# Which ion, and how long a time slice?

An electron moves around a fixed nucleus of charge $Z$. Its imaginary-time path integral uses slices of length $\tau$. The solid curve, evaluated from a closed formula, averages the Coulomb attraction over free Brownian paths that return to their starting point $r$; the primitive action charges the whole slice at $r$. Neither $Z$ nor $\tau$ is given (atomic units).

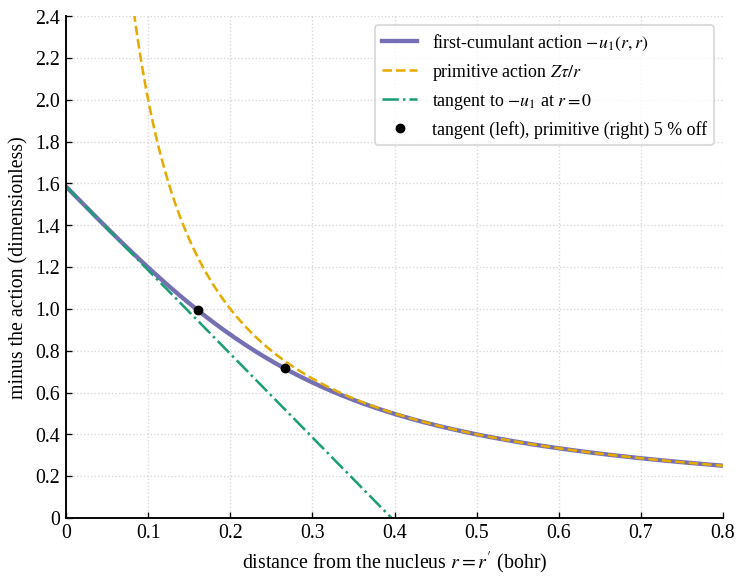

## Reading the parameters

**1. What does the dashed curve fix?**

Only the product $Z\tau$. Multiply its height at $r=0.2$ by that distance: $Z\tau=0.2$. A stronger charge with a shorter slice would draw the same hyperbola.

**2. What separates the two factors?**

The solid curve's start. Near the nucleus,

$$-u_1(r,r)\simeq Z\sqrt{2\pi\tau}-2Zr.$$

Divide the height at which the tangent leaves the vertical axis by the distance at which it reaches zero. The quotient is 4, which equals $2Z$. Hence $Z=2$, the He⁺ ion, and $\tau=0.1$ hartree⁻¹.

## Testing the inference

**3. Could you find $\tau$ if the vertical scale were erased?**

Yes, provided zero stays marked. At fixed $\tau$, all three curves are proportional to $Z$, so changing the charge only stretches them vertically. The tangent's foot stays at $r_0=\sqrt{\pi\tau/2}$, and $2r_0^2/\pi$ returns $\tau\approx0.10$. The black dots also keep their horizontal positions, since they mark ratios between curves.

**4. If the exact pair action and its tangent replaced the solid curve and its tangent, which reading would fail?**

Only the one from the tangent's foot. The exact density matrix has the nuclear cusp, so its logarithm on the diagonal also starts with slope $-2Z$; the free-particle factor is constant there. The slope still gives $Z=2$, and the untouched dashed curve then gives $\tau=0.1$.

The intercept, however, would rise, because averaging an exponential gives more than exponentiating the average. The leading correction is $0.148Z^2\tau\approx0.06$, about 4% of the height drawn. With the slope unchanged, the foot moves outward by the same fraction, so $2r_0^2/\pi$ would overestimate the slice by about 8%.